# Lorentzian spectrum of a single gate-oxide trap

One oxide trap exchanges one electron with the channel of an n-type transistor. I set $n=0$ for the empty trap and $n=1$ for the filled trap. The drain current is $I_0$ while the trap is empty and $I_0-\Delta I$ while it is filled:

$$I(t)=I_0-\Delta I\,n(t).$$

The mean capture time $\tau_c$ is the mean duration of an empty interval, and the mean emission time $\tau_e$ is the mean duration of a filled interval. My premises are a fixed step $\Delta I$, constant bias and temperature, and transition probabilities per unit time that do not depend on how long the trap has been in its present state. Frequencies $f$ are in hertz, and $\omega=2\pi f$.

## Problem 1. Dwell times and mean filling

**Task.** Find the distribution of the empty and filled intervals, and the stationary probability $p$ that the trap is filled.

**Solution.** Let $r_c$ be the capture probability per unit time of an empty trap, and let $Q(t)$ be the probability that a trap emptied at time zero has stayed empty up to $t$. To stay empty for a further $dt$ it must avoid capture, so

$$Q(t+dt)=Q(t)\,(1-r_c\,dt),\qquad Q(t)=e^{-r_ct}.$$

The density of the interval length is $-dQ/dt=r_ce^{-r_ct}$, with mean $1/r_c$. Hence $r_c=1/\tau_c$. The same argument for a filled trap gives an emission rate $1/\tau_e$. Both kinds of interval are exponentially distributed.

In the stationary state captures and emissions balance:

$$\frac{1-p}{\tau_c}=\frac{p}{\tau_e}\quad\Rightarrow\quad p=\frac{\tau_e}{\tau_c+\tau_e},\qquad 1-p=\frac{\tau_c}{\tau_c+\tau_e}.$$

A capture time longer than the emission time therefore means a trap that is empty more than half of the time.

The spectrum derived below depends on the exponential law, because the two means do not fix it by themselves. If every empty interval lasted precisely $\tau_c$ and every filled one precisely $\tau_e$, the current would be periodic and its spectrum would consist of separate lines.

## Problem 2. How the trap forgets its state

**Task.** The trap is known to be filled at time zero. Find the probability $P(t)$ that it is filled at a later time $t$.

**Solution.** The trap may have emptied and refilled any number of times in between. I need not count these paths, because the probability obeys a balance of gain by capture and loss by emission:

$$\frac{dP}{dt}=\frac{1-P}{\tau_c}-\frac{P}{\tau_e}=\frac{1}{\tau_c}-\left(\frac1{\tau_c}+\frac1{\tau_e}\right)P .$$

I define the relaxation time $\tau$ by

$$\frac1\tau=\frac1{\tau_c}+\frac1{\tau_e},\qquad \tau=\frac{\tau_c\tau_e}{\tau_c+\tau_e}.$$

Since $\tau/\tau_c=p$, the equation becomes $dP/dt=-(P-p)/\tau$. With $P(0)=1$ its solution is

$$P(t)=p+(1-p)\,e^{-t/\tau}.$$

The rates add, so $\tau$ is shorter than both $\tau_c$ and $\tau_e$. Capture and emission both help to erase the memory of the initial state.

## Problem 3. Autocovariance of the current

**Task.** Find $C(t)=\langle\delta I(0)\,\delta I(t)\rangle$, where $\delta I=I-\langle I\rangle$.

**Solution.** The constant $I_0$ drops out, and the minus sign in front of $\Delta I$ is squared away:

$$C(t)=\Delta I^2\left[\langle n(0)n(t)\rangle-p^2\right].$$

The product $n(0)n(t)$ equals one if the trap is filled at both times, and zero otherwise. Its mean is the probability $p$ of being filled at time zero, times the conditional probability $P(t)$ from Problem 2. For $t\ge0$,

$$\langle n(0)n(t)\rangle-p^2=p\left[p+(1-p)e^{-t/\tau}\right]-p^2=p(1-p)\,e^{-t/\tau}.$$

A stationary process has $C(-t)=C(t)$. For either sign of $t$, then,

$$C(t)=\Delta I^2\,\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\,e^{-|t|/\tau}.$$

At $t=0$ this is the variance $\Delta I^2p(1-p)$. It is largest at $p=1/2$, where it equals $\Delta I^2/4$.

## Problem 4. The one-sided spectrum

**Task.** Find the spectral density $S(f)$ of $\delta I$ for $f\ge0$, normalised so that its integral over positive frequencies is the variance.

**Solution.** With this normalisation the Wiener–Khinchin theorem for a stationary process with integrable autocovariance reads

$$S(f)=4\int_0^\infty C(t)\cos(2\pi ft)\,dt .$$

One factor of two comes from the even symmetry of $C(t)$. The other comes from folding negative frequencies onto positive ones. The integral I need is

$$\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\operatorname{Re}\frac{1}{1/\tau-i\omega}=\frac{1/\tau}{1/\tau^2+\omega^2}.$$

The prefactor simplifies because

$$p(1-p)\,\frac1\tau=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\cdot\frac{\tau_c+\tau_e}{\tau_c\tau_e}=\frac{1}{\tau_c+\tau_e}.$$

The result is

$$\boxed{S(f)=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[\left(\dfrac1{\tau_c}+\dfrac1{\tau_e}\right)^2+(2\pi f)^2\right]}}$$

This is the spectrum of the fluctuation. The squared mean current would add a delta function at $f=0$, which I have removed by working with $\delta I$.

To check the normalisation, I use

$$\int_0^\infty\frac{df}{1/\tau^2+(2\pi f)^2}=\frac{\tau}{4}.$$

The area under $S(f)$ is then $\Delta I^2\,\tau/(\tau_c+\tau_e)=\Delta I^2p(1-p)$, the variance from Problem 3.

## Problem 5. Reading the times back from a spectrum

**Task.** The step $\Delta I$, the plateau $S(0)$ and the corner frequency $f_c$, at which $S$ has fallen to half of $S(0)$, are known. Which trap times follow?

**Solution.** The bracket in the boxed formula doubles when $2\pi f=1/\tau$. Hence

$$f_c=\frac1{2\pi\tau},\qquad S(0)=\frac{4\,\Delta I^2\tau^2}{\tau_c+\tau_e}.$$

The corner gives $\tau$. The plateau then gives the sum of the two times, and the definition of $\tau$ gives their product:

$$s\equiv\tau_c+\tau_e=\frac{4\,\Delta I^2\tau^2}{S(0)},\qquad \tau_c\tau_e=\tau s .$$

The two times are the roots of $z^2-sz+\tau s=0$:

$$z_\pm=\frac s2\left(1\pm\sqrt{1-\frac{4\tau}{s}}\right).$$

The square root is real, because $1-4\tau/s=(\tau_c-\tau_e)^2/(\tau_c+\tau_e)^2$.

The spectrum does not say which root is the capture time. The boxed formula is unchanged when $\tau_c$ and $\tau_e$ are exchanged, so a trap filled for a fraction $p$ of the time and one filled for a fraction $1-p$ give the same curve at equal $\tau$ and $\Delta I$. Problem 6 supplies the missing piece.

A plot of $fS(f)$ gives the variance without an integration. The function $f/(1/\tau^2+\omega^2)$ has its maximum at $\omega=1/\tau$, and there

$$f_c\,S(f_c)=\frac{\Delta I^2p(1-p)}{\pi}.$$

## Problem 6. Moving the trap level with the gate

**Task.** The gate shifts the trap level $E_T$ relative to the channel Fermi level $E_F$. Assume that $\tau_e$ and $\Delta I$ stay fixed during the shift. Where is the plateau $S(0)$ highest?

**Solution.** I assume that the trap exchanges electrons with the channel alone and takes the equilibrium filling set by the local $E_F$ and the temperature $T$. I also give the empty and filled states equal statistical weight. With

$$x=\frac{E_T-E_F}{k_BT},$$

the filled state has the weight $e^{-x}$ relative to the empty one. Problem 1 gives the same ratio as $p/(1-p)=\tau_e/\tau_c$. Therefore

$$\frac{\tau_c}{\tau_e}=e^{x}.$$

I insert $\tau_c=\tau_ee^x$ into the plateau:

$$S(0)=4\,\Delta I^2\tau_e\,\frac{e^{2x}}{(1+e^x)^3}.$$

Its logarithmic derivative is

$$\frac{d\ln S(0)}{dx}=2-\frac{3e^x}{1+e^x}=\frac{2-e^x}{1+e^x}.$$

This is positive for $x<\ln2$ and negative for $x>\ln2$. The maximum lies at $x=\ln 2$, where

$$\tau_c=2\tau_e,\qquad p=\frac13,\qquad S_{\max}(0)=\frac{16}{27}\,\Delta I^2\tau_e .$$

The plateau does not peak at half filling, although the variance does. The reason is that $S(0)=4\,C(0)\,\tau$, and $\tau=\tau_ee^x/(1+e^x)$ still grows with $x$ at $x=0$. A small loss of variance is there outweighed by a longer memory.

This removes the ambiguity of Problem 5 whenever the two times differ. Take two times in the ratio $\rho>1$. If the longer one is the capture time, $x=\ln\rho$; if it is the emission time, $x=-\ln\rho$. For $\rho>2$, a small lowering of $E_T-E_F$ raises the plateau in the first case and reduces it in the second. For $1<\rho<2$ both cases lie on the rising side of the maximum, and the direction of change no longer separates them. The slope does, since $(2-e^x)/(1+e^x)$ falls steadily with $x$ and so differs between $x=\ln\rho$ and $x=-\ln\rho$.

## Problem 7. A MoS₂ transistor on SiO₂ at 100 K

**Task.** I take a model n-type MoS₂ transistor on SiO₂ at 100 K, with one active oxide trap. The readings set for this exercise are a mean drain current of 100 nA at a drain voltage of 50 mV, a current step of 1 nA, a mean time of 20 ms in the upper level and a mean time of 5 ms in the lower level. Find the spectrum, the trap level, and the frequency at which the trap noise has dropped to the thermal noise of the channel. Then find the gate-induced level shift that makes the plateau highest.

**Solution.**

**Assignment of the levels.** Filling the trap lowers the current. The upper level belongs to the empty trap, so its mean duration is $\tau_c$, and the lower level gives $\tau_e$.

**Spectrum.** The formulas of Problems 1 to 5 give:

| Quantity | Formula | Value |
|---|---|---|
| Filled fraction | $\tau_e/(\tau_c+\tau_e)$ | 0.200 |
| Relaxation time | $\tau_c\tau_e/(\tau_c+\tau_e)$ | 4 ms |
| Corner frequency | $1/(2\pi\tau)$ | 39.8 Hz |
| Root-mean-square fluctuation | $\Delta I\sqrt{p(1-p)}$ | 0.400 nA |
| Plateau | $4\Delta I^2\tau^2/(\tau_c+\tau_e)$ | 2.56 × 10⁻²¹ A²/Hz |

**Trap level.** With the premises of Problem 6,

$$E_T-E_F=k_BT\ln\frac{\tau_c}{\tau_e}.$$

This is 11.9 meV at the stated temperature. The level lies above the Fermi level, in agreement with a filled fraction below one half. If I had the spectrum without the time record, I could not fix the sign of this energy.

**Crossing with thermal noise.** I take the channel to be ohmic, with thermal noise at its equilibrium value and independent of the trap. Its one-sided current spectrum is then given by Nyquist's law, with the mean conductance $\langle I\rangle/V_D$:

$$S_{\rm th}=4k_BT\,\frac{\langle I\rangle}{V_D}.$$

The value is 1.10 × 10⁻²⁶ A²/Hz. Setting $S(f_\times)=S_{\rm th}$ in the boxed formula and solving for the frequency gives

$$f_\times=\frac1{2\pi}\sqrt{\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\,S_{\rm th}}-\frac1{\tau^2}}=f_c\sqrt{\frac{S(0)}{S_{\rm th}}-1}.$$

For this device $f_\times$ is 1.92 × 10⁴ Hz, more than a hundred times the corner frequency. Below $f_\times$ the trap contributes more noise than the thermal motion of the carriers, and above it less. At $f_\times$ the sum of the two spectra is $2S_{\rm th}$.

The spectral density $S(f)$ of the trap noise is plotted against frequency for $\tau_c$ = 20 ms, $\tau_e$ = 5 ms and $\Delta I$ = 1 nA, with the thermal level $S_{\rm th}$ for 100 K, 100 nA and 50 mV as a horizontal line. The curve is flat well below $f_c$, falls as $1/f^2$ well above it, and meets the thermal level at $f_\times$.

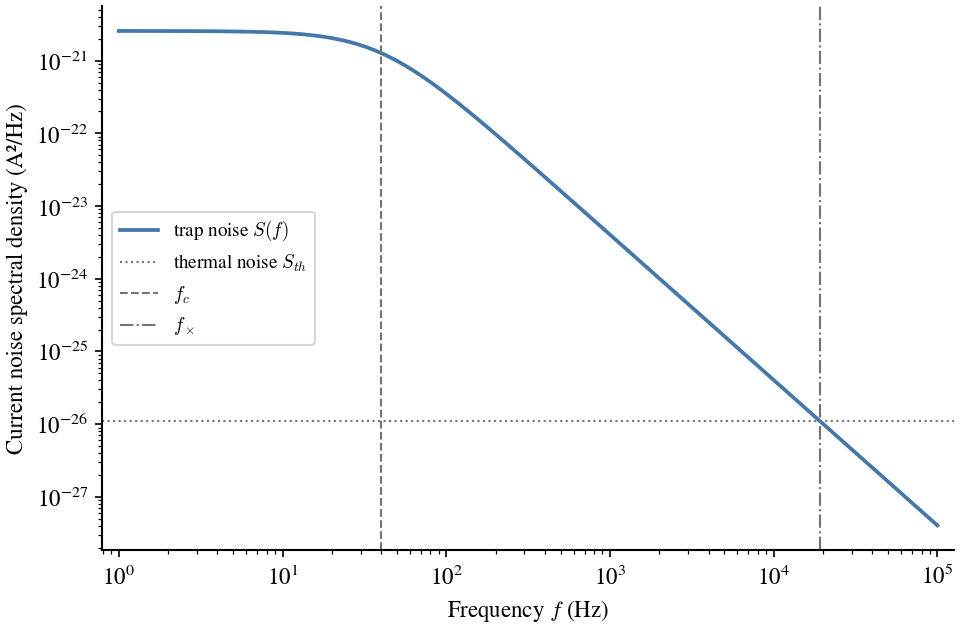

**Gate shift to the highest plateau.** The present ratio $\tau_c/\tau_e$ is 4.0, which exceeds 2. The trap therefore sits on the far side of the maximum found in Problem 6, and $E_T-E_F$ must be lowered by

$$k_BT\ln\frac{\tau_c}{2\tau_e},$$

which is 5.97 meV. With $\tau_e$ and $\Delta I$ held fixed, the plateau then rises to 2.96 × 10⁻²¹ A²/Hz, a factor of 1.16 above its present value. The capture time at this point is $2\tau_e$, so the corner moves to

$$f_c'=\frac{1}{2\pi}\left(\frac{1}{2\tau_e}+\frac1{\tau_e}\right)=\frac{3}{4\pi\tau_e},$$

or 47.7 Hz. The gate shift raises the plateau and moves the corner upward together. The variance grows as well, from $\Delta I^2p(1-p)$ at the present filling to $2\Delta I^2/9$ at $p=1/3$.

If the two times had been assigned the other way round, the same small lowering of $E_T-E_F$ would have reduced the plateau. Under the premises of Problem 6, a measured rise of the plateau on this lowering would thus identify the longer of the two times as the capture time.